Your comparison of the areas in panel (b) is the right idea, but the roughly one quarter you got isn't the fraction of events in which the photon is the most energetic particle. Panel (b) covers only two of the three possibilities, so look for the missing one in panel (a).

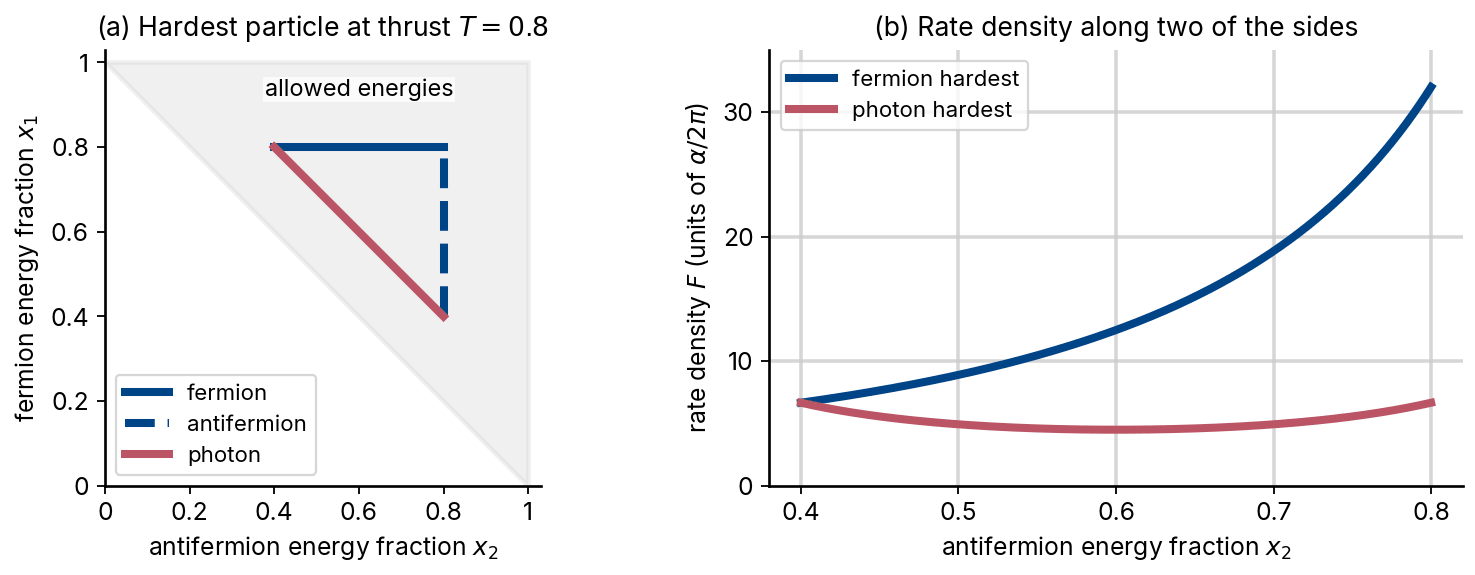

The events are $e^-e^+\to f\bar f\gamma$, calculated at lowest order with massless fermions and radiation from the final pair only. Each $x_i$ is a particle's energy divided by half the total energy, and the thrust $T$ is the largest of the three.

The dashed side is vertical: all its points share one $x_2$, so it can't be spread out along the axis of (b). But the rate density

$$F=\frac{x_1^2+x_2^2}{(1-x_1)(1-x_2)}$$

is unchanged when $x_1$ and $x_2$ are swapped. The dashed side therefore contributes the same area as the solid blue one, and **blue counts twice**.

Does the sloping side need an extra $\sqrt2$ for its length? No. Raise $T$ by $dT$ at fixed $x_2$: the blue side moves up by $dT$, and the red side moves down by $dT$. Both sweep out an area $dx_2\,dT$, so the areas in (b) can be compared directly.

Now estimate them with Simpson's rule, using the heights at the left end, middle and right end. For blue I read about 7, 12.5 and 32:

$$A_{\text{blue}}\approx\frac{0.4}{6}\,(7+4\times12.5+32)\approx5.9$$

Read the same three heights off the red curve and call the result $A_{\text{red}}$. The photon's share is then

$$\frac{A_{\text{red}}}{2A_{\text{blue}}+A_{\text{red}}}$$

You should land near 15%. The common factor $\alpha/2\pi$ cancels, so you don't need its value. This share belongs to $T=0.8$; at another thrust the triangle in (a) has a different size, and both areas must be found again.